Rate constant and transfer coefficient of Fe³⁺/Fe²⁺ on platinum from peak potentials

LECTURER: Here are four peak potentials, made up for this exercise and rounded to 1 mV. In one solution in 1 M HClO₄ we reduce Fe³⁺, in another we oxidise Fe²⁺. Each is a first sweep on platinum, starting far ahead of the wave with no product present. Here v is the sweep rate, Epc the reduction peak and Epa the oxidation peak, both against the same reference electrode.

v in V/s | Epc in V | Epa in V
5 | 0.543 | 0.921
100 | 0.463 | 0.998

The temperature is 298 K. Each potential has an independent standard error σ = 2 mV; T and v are taken as free of error. Find the transfer coefficient α and the standard rate constant k0.

STUDENT: The current also involves two diffusion coefficients and a concentration. How can peak positions be enough?

LECTURER: Scaling removes most of that. Let f = F/RT, and count reduction current as positive. Butler-Volmer kinetics for one electron gives the flux

j = k0 { cO exp[−αf(E − E°′)] − cR exp[(1 − α)f(E − E°′)] },

with concentrations taken at the surface and E°′ the formal potential. I assume planar semi-infinite diffusion, no migration, and data free of ohmic drop and charging current. For the reduction sweep, with bulk concentration c*, define

τ = fvt, j = c*(DO f v)^½ χ(τ), θ = f(E − E°′) − ½ ln(DR/DO).

Diffusion then gives cO = c*(1 − Iχ) and cR = c*(DO/DR)^½ Iχ, where

Iχ(τ) = π^(−½) ∫ χ(s) (τ − s)^(−½) ds, from the start of the sweep to τ.

Insert these into the flux:

χ = Λ exp(−αθ) [1 − (1 + exp θ) Iχ] (1)
Λ = k0 / (DO^(1−α) DR^α f v)^½

Since θ falls by one unit per unit of τ, α and Λ fix the wave once the start is far ahead of it. Λ is the Matsuda-Ayabe parameter, and Nicholson's parameter is ψ = Λ/π^½.

STUDENT: And the oxidation sweep?

LECTURER: Exchange O with R, α with 1 − α, and θ with −θ. Λ stays the same, so the oxidation wave obeys the mirror image of (1).

STUDENT: I still have an integral equation, not a peak.

LECTURER: Take small Λ, where the reduction peak lies at strongly negative θ, and drop exp θ. We'll check that step at the end. With u = −αθ + ln(Λ/α^½) and χ = α^½ g(u), equation (1) becomes

g = exp(u) (1 − Ig).

For a sweep from u = −∞, I exp(nu) = exp(nu)/n^½. Matching powers of exp(u) gives

g = Σ (−1)^(n−1) exp(nu) / [(n − 1)!]^½, n = 1, 2, 3, …

Its peak is at u = up = 0.780, so exp(up) = 2.18. No parameter is left in that number. Back in the original variables, the peaks are at

θc = −[up + ln(α^½/Λ)]/α
θa = [up + ln((1 − α)^½/Λ)]/(1 − α) (2)

STUDENT: Both contain both unknowns.

LECTURER: Their shifts with sweep rate don't. Λ varies as v^(−½), so going from the slow rate v1 to the fast rate v2 moves the peaks apart by

Sc = ln(v2/v1)/(2αf) for reduction,
Sa = ln(v2/v1)/[2(1 − α)f] for oxidation.

Hence α = Sa/(Sa + Sc). The data give Sc = 80.0 mV and Sa = 77.0 mV, so α = 0.490.

STUDENT: How many of those digits do you believe?

LECTURER: Each shift is a difference of two potentials, with standard error 2^½ σ, and the two shifts share no reading. Differentiating α with respect to both gives

σα = 2^½ σ (Sa² + Sc²)^½ / (Sa + Sc)² = 0.013.

The value ½ lies within one standard error of the result.

STUDENT: Compatible with ½ is not the same as equal to ½. If you now insert ½, the mistake goes into an exponential.

LECTURER: Then let's see how it enters. Subtract the two lines of (2), write ΔEp = Epa − Epc, and multiply by α(1 − α):

ln Λ = up + ½[(1 − α) ln α + α ln(1 − α)] − α(1 − α) f ΔEp (3)

The right side is unchanged when α and 1 − α are exchanged, so its slope at α = ½ is zero. The leading change is (fΔEp − 3)(α − ½)², with no linear term.

STUDENT: But Λ itself contains α, through the diffusion coefficients.

LECTURER: It drops out if they are equal. I assume DO = DR = D = 5 × 10⁻⁶ cm²/s, with an assumed standard error of 10 percent. At α = ½, (3) becomes

k0 = exp(up) (½ D f v)^½ exp(−fΔEp/4), (4)

the Klingler-Kochi limit. The separations and results are:

v in V/s | ΔEp in mV | k0 in cm/s
5 | 378 | 0.00121
100 | 535 | 0.00118

Their geometric mean is k0 = 0.00120 cm/s. Using the fitted α in (3) instead of ½ changes this mean by 0.13 percent.

The transfer coefficient α is varied in the plot of this mean k0 from (3), with the measured peak separations and their sweep rates, T = 298 K and D = 5 × 10⁻⁶ cm²/s held fixed. The curve has its minimum at α = ½ and rises on both sides. Between the outer vertical lines, one standard error either side of the fitted α, it stays nearly flat.

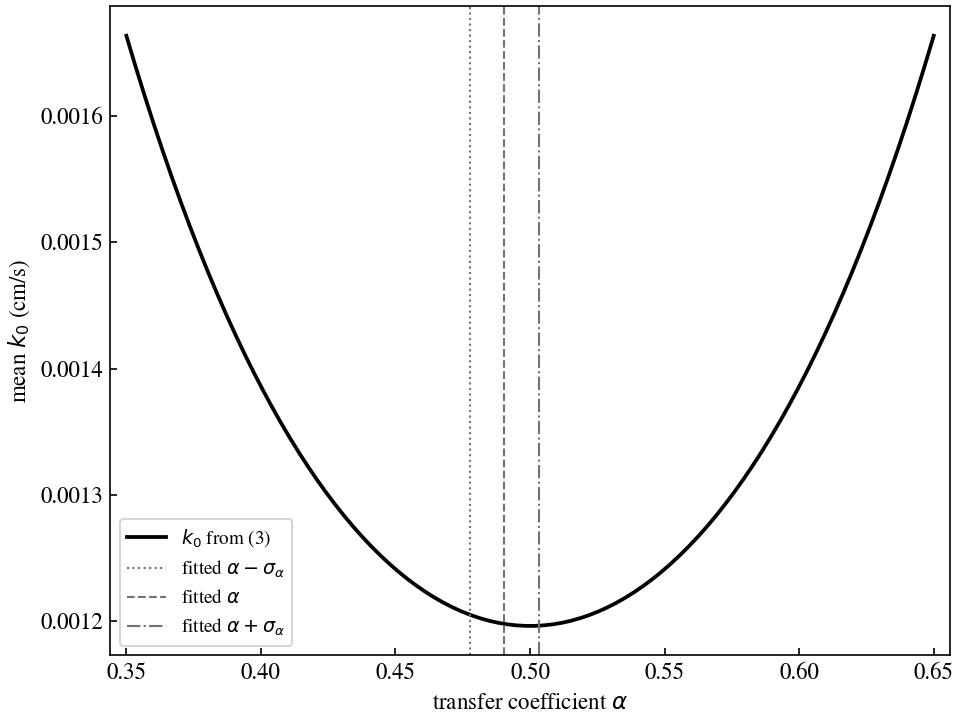

STUDENT: The two rate constants differ. Does that sink the model?

LECTURER: Their logarithms differ by 0.031. Each logarithm has standard error 2^½ fσ/4 from the potentials, so the difference has fσ/2 = 0.039. The disagreement is within one standard error. An error in D cancels from this comparison.

STUDENT: It doesn't cancel from k0, though.

LECTURER: No. Average the logarithms of (4):

ln k0 = constant + ½ ln D − f(ΔEp1 + ΔEp2)/8.

Each of the four potentials enters with weight f/8 in magnitude, so together they contribute fσ/4, or 1.9 percent. D contributes half its relative error, 5.0 percent. For independent errors,

σ(ln k0) = [(fσ/4)² + (σD/2D)²]^½,

which is 5.4 percent. So k0 = 0.00120 cm/s, with standard error 6.4 × 10⁻⁵ cm/s. Since k0 rests on an assumed D, it belongs to this model.

STUDENT: Then I'd repeat the sweeps.

LECTURER: With N independent repeats the potential term falls as N^(−½), but the D term stays, and here D is the larger contribution. A better D helps more than better peak readings: even with σ = 0 the error would be 5.0 percent.

STUDENT: You still owe me the term exp θ that you dropped.

LECTURER: Test it at the slower rate, where Λ is larger. The fitted k0 gives Λ = 0.0383 and ψ = 0.0216. Put that Λ and α = ½ into the full equation (1). Start at θ = 7.61, divide θ into steps of 0.15, join the values of χ by straight lines, and integrate each piece against (τ − s)^(−½) in closed form. Equation (1) becomes a set of linear equations for χ, and a parabola through three points locates the peak.

At α = ½ the oxidation peak is the mirror image, so ΔEp is twice the distance of the reduction peak from θ = 0, divided by f. The separation computed this way differs from that of (4) by less than 2^½ σ = 2.8 mV, the standard error of one measured separation. At this Λ, then, dropping exp θ shifts ΔEp by less than the reading error.